# Appendix. The electron localisation function from the curvature of the same-spin pair density

## Conventions

Hartree atomic units are used, so that $\hbar=m_e=1$ and lengths are in bohr. The state is a single Slater determinant, such as that of the non-interacting Kohn–Sham system, and each of its spin orbitals has spin up or spin down. All quantities refer to one spin channel, which holds $N$ electrons in real orthonormal spatial orbitals $\phi_1,\dots,\phi_N$. We define

$$n(\mathbf r)=\sum_i\phi_i(\mathbf r)^2,\qquad \gamma(\mathbf r,\mathbf r')=\sum_i\phi_i(\mathbf r)\phi_i(\mathbf r'),\qquad \tau(\mathbf r)=\sum_i|\nabla\phi_i(\mathbf r)|^2 .$$

Thus $n$ is the density of one spin and $\gamma$ is its density matrix. The quantity $\tau$ carries no factor $1/2$, and the non-interacting kinetic energy of the channel is $T_s=\tfrac12\int\tau\,d^3r$. Local statements are made at points where $n>0$ and around which the orbitals are smooth.

## Problem 1. The conditional same-spin density

The pair density $P(\mathbf r,\mathbf r')$ is the expectation value of $\sum_{a\ne b}\delta(\mathbf r-\mathbf r_a)\,\delta(\mathbf r'-\mathbf r_b)$, where $a$ and $b$ run over the electrons of the channel. Express it through the orbitals. Then find the normalisation of the conditional density

$$P_c(\mathbf r'|\mathbf r)=\frac{P(\mathbf r,\mathbf r')}{n(\mathbf r)},$$

which is the density of the other same-spin electrons at $\mathbf r'$ when a reference electron is at $\mathbf r$.

**Solution.** By the Slater–Condon rule for a two-particle operator, each ordered pair of orbitals contributes a direct term minus an exchange term. With a prime denoting evaluation at $\mathbf r'$,

$$P=\sum_{i,j}\left(\phi_i^2\,\phi_j'^2-\phi_i\phi_j\,\phi_i'\phi_j'\right)=n(\mathbf r)\,n(\mathbf r')-\gamma(\mathbf r,\mathbf r')^2 . \tag{1}$$

The terms with $i=j$ vanish and may therefore be included in the sum. Combining the term $(i,j)$ with the term $(j,i)$ completes a square:

$$P=\sum_{i<j}\left(\phi_i\,\phi_j'-\phi_j\,\phi_i'\right)^2 . \tag{2}$$

Hence $P_c$ is non-negative and vanishes at $\mathbf r'=\mathbf r$. Orthonormality gives $\int\gamma^2\,d^3r'=n(\mathbf r)$, so that Eq. (1) yields

$$\int P_c(\mathbf r'|\mathbf r)\,d^3r'=N-1 .$$

The exchange hole $P_c-n(\mathbf r')=-\gamma^2/n(\mathbf r)$ thus removes one electron, wherever the reference electron is placed.

## Problem 2. Curvature at short distance

Put $\mathbf r'=\mathbf r+s\,\mathbf e$ with a unit vector $\mathbf e$. Find the leading term in $s$ of the average $\bar P_c(\mathbf r,s)$ of the conditional density over all directions of $\mathbf e$.

**Solution.** A Taylor expansion of each bracket in Eq. (2) gives

$$\phi_i\phi_j'-\phi_j\phi_i'=s\,\mathbf e\cdot\mathbf A_{ij}+O(s^2),\qquad \mathbf A_{ij}=\phi_i\nabla\phi_j-\phi_j\nabla\phi_i .$$

The square of the bracket begins with $s^2(\mathbf e\cdot\mathbf A_{ij})^2$. Its term of order $s^3$ is cubic in the components of $\mathbf e$, changes sign under $\mathbf e\to-\mathbf e$ and averages to zero. The directional average of $e_\alpha e_\beta$ is $\delta_{\alpha\beta}/3$. Therefore

$$\bar P_c=\frac{s^2}{3n}\sum_{i<j}|\mathbf A_{ij}|^2+O(s^4).$$

The sum over pairs is half the unrestricted double sum, which factorises:

$$\sum_{i<j}|\mathbf A_{ij}|^2=\sum_i\phi_i^2\sum_j|\nabla\phi_j|^2-\Big|\sum_i\phi_i\nabla\phi_i\Big|^2=n\tau-\tfrac14|\nabla n|^2 .$$

The last step uses $\nabla n=2\sum_i\phi_i\nabla\phi_i$. The result is

$$\bar P_c(\mathbf r,s)=\tfrac13D(\mathbf r)\,s^2+O(s^4),\qquad D=\tau-\frac{|\nabla n|^2}{4n}. \tag{3}$$

The curvature $\partial^2\bar P_c/\partial s^2$ at $s=0$ is $2D/3$. Integration over a ball of radius $s$ gives the mean number of other same-spin electrons within that distance of the reference electron:

$$Q(\mathbf r,s)=\int_0^s4\pi s'^2\,\bar P_c(\mathbf r,s')\,ds'=\frac{4\pi}{15}D\,s^5+O(s^7). \tag{4}$$

## Problem 3. The curvature as a kinetic energy density

Show that $D$ is unchanged by an orthogonal mixing of the occupied orbitals, that it is non-negative, and that its integral is twice the difference between $T_s$ and the von Weizsäcker energy

$$T_W=\int\frac{|\nabla n|^2}{8n}\,d^3r .$$

Find the condition under which $D$ vanishes throughout a connected region.

**Solution.** Let $\tilde\phi_i=\sum_jO_{ij}\phi_j$ with a constant orthogonal matrix $O$. The relation $\sum_iO_{ij}O_{ik}=\delta_{jk}$ leaves $n$, $\gamma$ and $\tau$ unchanged, and with them $D$. Localised and delocalised orbitals that span the same occupied space therefore give the same $D$.

Next write $\phi_i=\sqrt n\,u_i$. The relative amplitudes $u_i$ obey $\sum_iu_i^2=1$, and hence $\sum_iu_i\nabla u_i=0$. In the sum of the squares of

$$\nabla\phi_i=u_i\nabla\sqrt n+\sqrt n\,\nabla u_i$$

the cross term drops out, leaving $\tau=|\nabla\sqrt n|^2+n\sum_i|\nabla u_i|^2$. Since $|\nabla\sqrt n|^2=|\nabla n|^2/(4n)$,

$$D=n\sum_i|\nabla u_i|^2\ \ge\ 0 . \tag{5}$$

So $D$ vanishes throughout a connected region if and only if every $u_i$ is constant there, that is, if all occupied orbitals are multiples of one function in that region. A positive factor common to all orbitals cancels from the $u_i$ and enters $D$ through $n$ alone.

Integration of the definition in Eq. (3) gives

$$T_s=T_W+\tfrac12\int D\,d^3r . \tag{6}$$

The difference $T_s-T_W$ is called the Pauli kinetic energy. It is non-negative by Eq. (5), and $D/2$ is a density for it.

## Problem 4. The uniform gas

Evaluate $D$ for a uniform gas whose spin channel has density $n$, in the limit of infinite volume. Confirm Eq. (3) from the pair density of the gas.

**Solution.** The plane waves with $|\mathbf k|<k_F$ are occupied. The waves $\mathbf k$ and $-\mathbf k$ combine unitarily into a cosine and a sine, so the determinant can be written with real orbitals and the preceding results apply. Replacing the sums over states by integrals gives

$$n=\int_0^{k_F}\frac{4\pi k^2\,dk}{(2\pi)^3}=\frac{k_F^3}{6\pi^2},\qquad \tau=\int_0^{k_F}\frac{4\pi k^4\,dk}{(2\pi)^3}=\frac35k_F^2\,n .$$

The density gradient is zero, so $D=\tau$. Eliminating $k_F$, we obtain the uniform-gas value

$$D_0(n)=C\,n^{5/3},\qquad C=\tfrac35\,(6\pi^2)^{2/3}, \tag{7}$$

where $C$ = 9.116. Half of $D_0$ is the Thomas–Fermi kinetic energy density of the channel.

For the confirmation put $q=k_Fs$. The density matrix is

$$\gamma=\frac1{2\pi^2s}\int_0^{k_F}k\sin(ks)\,dk=3n\,\frac{\sin q-q\cos q}{q^3}=n\left[1-\frac{q^2}{10}+O(q^4)\right].$$

Equation (1) then gives

$$P_c=n-\frac{\gamma^2}{n}=\tfrac15\,n\,k_F^2s^2+O(s^4).$$

The leading term equals $\tfrac13D_0s^2$, in agreement with Eq. (3).

## Problem 5. The localisation function

At each point compare $D$ with the value for the uniform gas of the same local spin density, and define the electron localisation function by

$$\mathrm{ELF}(\mathbf r)=\frac1{1+\chi(\mathbf r)^2},\qquad \chi(\mathbf r)=\frac{D(\mathbf r)}{D_0\big(n(\mathbf r)\big)} . \tag{8}$$

Give the meaning of $\chi$ in terms of pairs. Find the range of the ELF, its values for one orbital and for the uniform gas, and its behaviour under uniform scaling. What does it become for the orbital-free ansatz $\tau=|\nabla n|^2/(4n)+\mu D_0$ with a constant $\mu\ge0$?

**Solution.** Let $Q_0$ be the number (4) for the uniform gas of density $n(\mathbf r)$. Then

$$\chi=\lim_{s\to0}\frac{Q}{Q_0}.$$

A value $\chi<1$ means that a small ball around the reference electron contains fewer same-spin electrons than it would in that gas. This is the sense in which an electron is called localised here.

Since $\chi$ is finite and non-negative, $0<\mathrm{ELF}\le1$. The ELF decreases strictly with $\chi$, so its maxima are the minima of $\chi$, and it exceeds $1/2$ if and only if $D<D_0$.

For one orbital $u_1=\pm1$, and Eq. (5) gives $D=0$ and $\mathrm{ELF}=1$. This agrees with Eq. (2), whose sum is empty for $N=1$. For the uniform gas $\chi=1$ and $\mathrm{ELF}=1/2$.

The scaling $\phi_i(\mathbf r)\to\lambda^{3/2}\phi_i(\lambda\mathbf r)$ with $\lambda>0$ preserves orthonormality. It multiplies $n$ by $\lambda^3$, and both $D$ and $D_0$ by $\lambda^5$, all evaluated at $\lambda\mathbf r$. Hence $\mathrm{ELF}(\mathbf r)\to\mathrm{ELF}(\lambda\mathbf r)$: the maxima move, and their heights stay the same.

Finally, Eq. (6) can be written as

$$T_s=T_W+\tfrac12\int\chi\,D_0\,d^3r ,$$

so $\chi$ is the factor by which the Pauli kinetic energy density differs from the Thomas–Fermi one. The stated ansatz sets $\chi=\mu$ and gives the constant $\mathrm{ELF}=1/(1+\mu^2)$ for every density. An orbital-free expression for $\tau$ must therefore contain a position-dependent $\chi$ if it is to produce isolated maxima of the ELF.

## Problem 6. Orbitals with a common radial factor

Let $\Omega=\mathbf r/r$. Suppose that, for all $r>0$ and an open set of directions, the occupied orbitals have the form

$$\phi_i=\frac{R(r)\,a_i(\Omega)}{\sqrt{4\pi}},\qquad R(r)=\sqrt{\frac{(2\zeta)^5}{24}}\;r\,e^{-\zeta r}. \tag{9}$$

Here $R$ is the Slater radial function of principal quantum number 2, normalised by $\int_0^\infty R^2r^2\,dr=1$. Separate $\chi$ into a radial and an angular factor, and find the radius at which the ELF is largest along a ray.

**Solution.** Write $\nabla_\Omega$ for the gradient on the unit sphere, and define

$$\nu=\sum_ia_i^2,\qquad G=\sum_i|\nabla_\Omega a_i|^2-\frac{|\nabla_\Omega\nu|^2}{4\nu}. \tag{10}$$

The amplitudes $u_i=a_i/\sqrt\nu$ do not depend on $r$, so $\nabla u_i=r^{-1}\nabla_\Omega u_i$. The algebra that led to Eq. (5), repeated on the sphere, gives $\nu\sum_i|\nabla_\Omega u_i|^2=G$. It follows that

$$n=\frac{R^2\nu}{4\pi},\qquad D=\frac{R^2G}{4\pi r^2}. \tag{11}$$

Dividing $D$ by $Cn^{5/3}$ separates the variables:

$$\chi=\frac53\left(\frac{2}{3\pi}\right)^{2/3}\frac{f(\Omega)}{(r^3R^2)^{2/3}},\qquad f=\frac{G}{\nu^{5/3}} . \tag{12}$$

With $\rho=2\zeta r$ the radial combination is $r^3R^2=\rho^5e^{-\rho}/24$. Its logarithmic derivative $5/\rho-1$ changes from positive to negative at $\rho=5$. Along every ray with $f>0$, the ELF is therefore largest at

$$r_*=\frac5{2\zeta}. \tag{13}$$

On the sphere of this radius,

$$\chi=Kf(\Omega),\qquad K=\frac53\left(\frac{16\,e^5}{5^5\,\pi}\right)^{2/3}, \tag{14}$$

where $K$ = 0.6470. This constant is independent of $\zeta$, as the scaling law of Problem 5 requires. The search for maxima of the ELF is now reduced to the search for minima of $f$ on the unit sphere.

## Problem 7. Four filled tetrahedral hybrids

Write $\Omega=(X,Y,Z)$ and take the tetrahedral unit vectors

$$\mathbf v_{1,2}=\left(0,\ \pm\sqrt{2/3},\ 1/\sqrt3\right),\qquad \mathbf v_{3,4}=\left(\pm\sqrt{2/3},\ 0,\ -1/\sqrt3\right).$$

The four $sp^3$ hybrids along them are

$$\xi_k=\frac{R\,t_k}{\sqrt{4\pi}},\qquad t_k=\tfrac12\left(1+3\,\mathbf v_k\cdot\Omega\right). \tag{15}$$

Show that they are orthonormal. Compute the ELF and the Pauli kinetic energy when these four are the occupied orbitals of the channel.

**Solution.** The average of $t_jt_k$ over the sphere is $(1+3\,\mathbf v_j\cdot\mathbf v_k)/4$. This equals $\delta_{jk}$, because $\mathbf v_j\cdot\mathbf v_k=-1/3$ for $j\ne k$.

The vectors satisfy $\sum_k\mathbf v_k=0$ and $\sum_k(\mathbf v_k\cdot\Omega)^2=4/3$. The surface gradient of $\mathbf v\cdot\Omega$ is the tangential part of $\mathbf v$, so that

$$|\nabla_\Omega t_k|^2=\tfrac94\left[1-(\mathbf v_k\cdot\Omega)^2\right].$$

Summing over the four hybrids gives

$$\sum_kt_k^2=4,\qquad \sum_k|\nabla_\Omega t_k|^2=6 . \tag{16}$$

Thus $\nu=4$, $G=6$ and $f=f_0=6/4^{5/3}$ in every direction. The ELF is spherically symmetric and takes its largest value, 0.871, on the whole sphere $r=r_*$.

The four lobes of the hybrids leave no trace in the ELF. This follows also from Problem 3, since the hybrids are an orthogonal mixture of one $s$ and three $p$ orbitals, whose span is invariant under rotations. Directional maxima require a change in the occupied space itself.

Equations (6) and (11) give the Pauli kinetic energy

$$\tfrac12\int D\,d^3r=3\int_0^\infty R^2\,dr=\zeta^2 .$$

It equals the centrifugal energy of the three $p$ orbitals, each of which contributes $\tfrac12\,l(l+1)\langle r^{-2}\rangle=\zeta^2/3$ with $l=1$.

## Problem 8. A valence model of the water molecule

Place the oxygen nucleus at the origin and adopt the following assumed model.

- Eight valence electrons occupy four spatial orbitals, with the same orbitals for both spins. The determinant contains no core orbital.
- The protons lie along $\mathbf v_1$ and $\mathbf v_2$, so the bond angle is assumed to be tetrahedral. The molecule lies in the $yz$ plane, with both protons at $z>0$.
- The two lone-pair orbitals are $\xi_3$ and $\xi_4$.
- The two bond orbitals are $\sqrt{1-\varepsilon}\,\xi_k+\sqrt\varepsilon\,h_k$ for $k=1,2$, where $0<\varepsilon<1$ is the hydrogen weight.
- The hydrogen parts $h_1$ and $h_2$ are real, smooth and orthonormal. They are orthogonal to all four hybrids and vanish for $z\le0$.

A lone-pair maximum is defined as a local maximum of the ELF in the half-space $z<0$, which faces away from the protons. Find $\nu$ and $G$ in this half-space. Compare the ELF along a lone-pair hybrid axis with that along the negative $z$ axis, the rear bisector of the bond angle.

**Solution.** Functions $h_k$ with the stated properties exist, because orthogonality imposes finitely many linear conditions on the infinite-dimensional space of smooth functions that vanish for $z\le0$. The four model orbitals are then orthonormal. For $z<0$ they have the form (9), with angular factors

$$\sqrt{1-\varepsilon}\;t_1,\qquad \sqrt{1-\varepsilon}\;t_2,\qquad t_3,\qquad t_4 .$$

The ELF in this half-space is consequently independent of the shape of the $h_k$.

Put $c=-Z$, so that $c>0$ in the half-space and $t_{1,2}=(1-\sqrt3\,c\pm\sqrt6\,Y)/2$. The two bond hybrids contribute

$$B=t_1^2+t_2^2=3Y^2+\tfrac12\left(1-\sqrt3\,c\right)^2,$$

$$|\nabla_\Omega t_1|^2+|\nabla_\Omega t_2|^2=\tfrac92-3Y^2-\tfrac32c^2 .$$

The model removes the fraction $\varepsilon$ of these contributions from the sums (16). Equation (10) then gives

$$\nu=4-\varepsilon B,\qquad G=6-\varepsilon\left(\tfrac92-3Y^2-\tfrac32c^2\right)-\frac{\varepsilon^2\,|\nabla_\Omega B|^2}{4\nu}. \tag{17}$$

Since $B\le4$ by Eq. (16), $\nu$ is positive. The squared surface gradient of $B$ is the squared gradient of the polynomial minus the square of its radial component:

$$|\nabla_\Omega B|^2=36Y^2+\left(3c-\sqrt3\right)^2-\left[6Y^2+c\left(3c-\sqrt3\right)\right]^2 . \tag{18}$$

On the axes $\mathbf v_3$ and $\mathbf v_4$ we have $Y=0$ and $c=1/\sqrt3$. Both $B$ and its gradient vanish there, and

$$\nu=4,\qquad G=6-4\varepsilon .$$

On the rear bisector $Y=0$ and $c=1$. The gradient (18) vanishes again, and

$$\nu=4-\left(2-\sqrt3\right)\varepsilon,\qquad G=6-3\varepsilon .$$

The bisector has the larger $G$ and the smaller $\nu$, hence the larger $f$. For every $0<\varepsilon<1$ and at equal radius, the ELF is therefore higher on the two hybrid axes than on the bisector between them.

This comparison does not depend on writing the lone pairs as two equivalent orbitals. The orthogonal mixtures

$$\frac{t_3+t_4}{\sqrt2}=\frac{1+\sqrt3\,c}{\sqrt2},\qquad \frac{t_3-t_4}{\sqrt2}=\sqrt3\,X$$

describe one hybrid along the rear bisector and one pure $p$ orbital perpendicular to the molecular plane. By Problem 3 they give the same ELF.

## Problem 9. Lone-pair directions for a small hydrogen weight

Expand $\ln f$ to first order in $\varepsilon$ and locate its minima. Explain why they do not lie on the hybrid axes.

**Solution.** The last term of $G$ in Eq. (17) is of second order. From $\ln f=\ln G-\tfrac53\ln\nu$ we find

$$\ln\frac f{f_0}=\varepsilon\left[-\frac34+\frac{Y^2}2+\frac{c^2}4+\frac5{12}B\right]+O(\varepsilon^2).$$

Inserting $B$ and completing the square in $c$ gives

$$\ln\frac f{f_0}=\varepsilon\left[-\frac{29}{42}+\frac74Y^2+\frac78\,(c-c_0)^2\right]+O(\varepsilon^2),\qquad c_0=\frac{5\sqrt3}{21}. \tag{19}$$

The bracket has a non-degenerate minimum at $Y=0$, $c=c_0$. These coordinates describe two directions, $X=\pm\sqrt{1-c_0^2}$, which are mirror images in the molecular plane. As $X\ne0$ there, $Y$ and $c$ are regular coordinates on the sphere around each of them. The implicit function theorem, applied to the gradient of $\varepsilon^{-1}\ln(f/f_0)$, shows that both minima persist for small positive $\varepsilon$, with $c=c_0+O(\varepsilon)$.

On the side away from the protons, the spherical ridge of Problem 7 thus develops two lone-pair maxima. Let $\psi$ be the angle from the rear bisector in the plane $Y=0$, so that $c=\cos\psi$ in that plane. As $\varepsilon\to0$, the maxima approach $\psi$ = ±65.6°, whereas the hybrid axes lie at $\psi$ = ±54.7°.

The displacement follows from Eq. (17). On a hybrid axis $\nu$ takes its largest value, 4, and is stationary. The term of $G$ that contains $|\nabla_\Omega B|^2$ has a double zero there, so $\partial G/\partial c=3\varepsilon c=\sqrt3\,\varepsilon$, which is positive. For every $0<\varepsilon<1$, a small step from the hybrid axis away from the bisector therefore lowers the pair curvature at first order, while it leaves the density unchanged to that order. The ELF rises in that direction.

## Problem 10. The lone-pair maxima of the water model

Take the assumed model parameters $\zeta$ = 2.3 bohr$^{-1}$ and $\varepsilon$ = 0.4. Locate the lone-pair maxima without expanding in $\varepsilon$, verify that they are maxima in all three dimensions, and classify the stationary point between them. Evaluate the same-spin pair curvature and the ELF at these points.

**Solution.** Equation (13) gives $r_*$ = 1.09 bohr, or 0.575 Å. Since $f$ is even in $Y$, its derivative across the plane $Y=0$ vanishes on that plane. Within the plane, Eqs. (17) and (18) reduce to

$$\nu=4-\frac\varepsilon2\left(1-\sqrt3\,c\right)^2,$$

$$G=6-\frac{3\varepsilon}2\left(3-c^2\right)-\frac{3\varepsilon^2\,(1-c^2)\left(1-\sqrt3\,c\right)^2}{4\nu}.$$

Away from the bisector, the condition for a stationary point is

$$\frac{d\ln f}{dc}=\frac1G\frac{dG}{dc}-\frac5{3\nu}\frac{d\nu}{dc}=0 . \tag{20}$$

The derivative is negative at $c=0$ and positive at $c=1/\sqrt3$. Numerical solution between these limits gives $c$ = 0.359, or $\psi$ = ±68.9°. The rear bisector, $\psi=0$, is stationary as well, because $f$ is even in both $X$ and $Y$.

To classify these points, introduce a second angle $\eta$ through $Y=\sin\eta$ and $c=\cos\eta\cos\psi$. The mixed derivative of $\ln f$ with respect to $\psi$ and $\eta$ vanishes at $\eta=0$, since $f$ is even in $\eta$. Differentiation of Eqs. (17) and (18) gives the remaining second derivatives, with angles in radians:

| Direction | $\partial^2\ln f/\partial\psi^2$ | $\partial^2\ln f/\partial\eta^2$ |
|---|---|---|
| Root of Eq. (20) | 0.636 | 1.39 |
| Rear bisector | −0.474 | 0.965 |

By Eq. (12), $\ln\chi$ is the sum of $\ln f$ and a radial function with its minimum at $r_*$. At the root of Eq. (20) both angular curvatures are positive, so the ELF has a maximum in all three dimensions. On the bisector the curvature along $\psi$ is negative and that along $\eta$ is positive. The ELF therefore has a saddle point there, which is a minimum along the arc joining the two maxima and a maximum in the two directions across it.

The angle $\psi$, counted positive towards $\mathbf v_3$, is varied in the figure, which shows the ELF at $r=r_*$ and $Y=0$ for the model value $\varepsilon$ = 0.4 and for $\varepsilon$ = 0.2. For the model value the saddle appears as the dip at $\psi=0$, and the maxima at $\psi$ = ±68.9° lie beyond the hybrid axes, which are marked at ±54.7°. The smaller hydrogen weight gives a lower and flatter curve, closer to the constant value 0.871 of the filled shell.

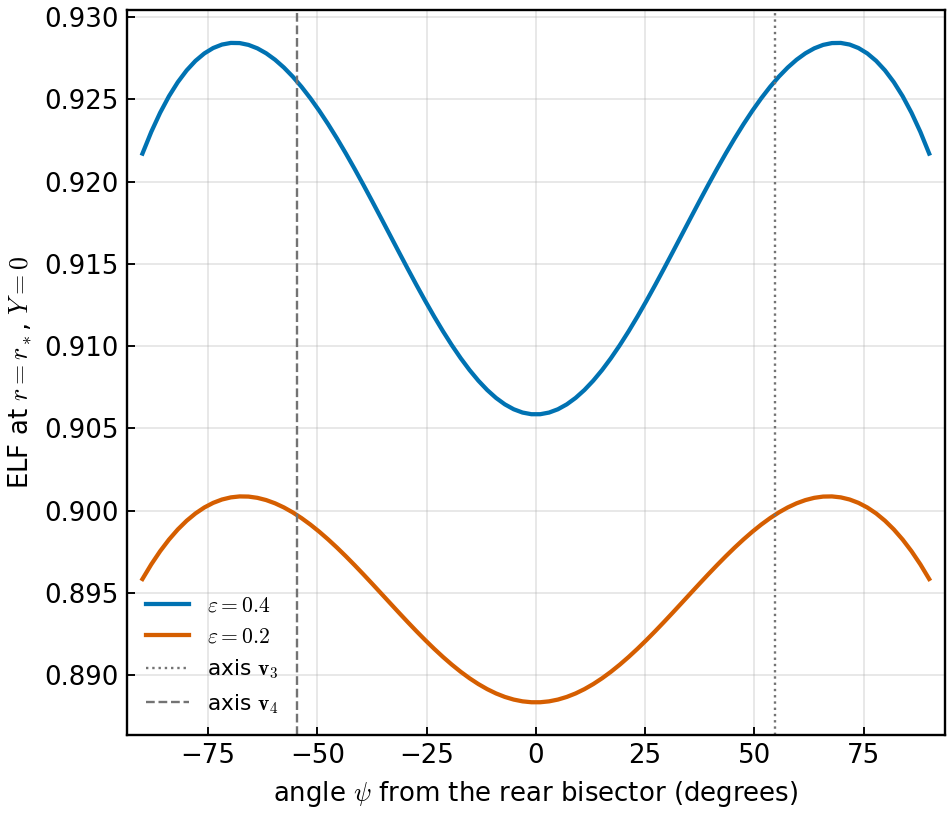

Equations (7), (8), (11) and (14) give the following values at $r=r_*$, with $n$ in bohr$^{-3}$ and with $D$ and $D_0$ in bohr$^{-5}$. The last row is the filled shell of Problem 7 with the same $\zeta$.

| Point | $n$ | $D$ | $D_0$ | $\chi$ | ELF |
|---|---|---|---|---|---|
| Lone-pair maximum | 0.216 | 0.197 | 0.708 | 0.278 | 0.9284 |
| Hybrid axis | 0.217 | 0.202 | 0.717 | 0.282 | 0.9261 |
| Saddle on the bisector | 0.212 | 0.221 | 0.685 | 0.322 | 0.9059 |
| Filled shell, $\varepsilon=0$ | 0.217 | 0.276 | 0.717 | 0.385 | 0.8708 |

The density at a lone-pair maximum is lower than in the filled shell, and this by itself would raise $\chi$. The higher ELF therefore comes from the smaller pair curvature, which results from moving part of the bond orbitals to the hydrogen side.

At either maximum, Eq. (3) gives a spherically averaged conditional density whose leading term is $s^2$ times 0.0656 bohr$^{-5}$. In the limit of a small ball, a reference electron there has 0.278 times as many same-spin neighbours as it would have in the uniform gas of the same spin density.

The water model thus has two lone-pair maxima with an ELF of 0.928, one on each side of the molecular plane. They lie 0.575 Å from the oxygen nucleus, subtend an angle of 138° at it, and are joined through a saddle point on the rear bisector at which the ELF is 0.906.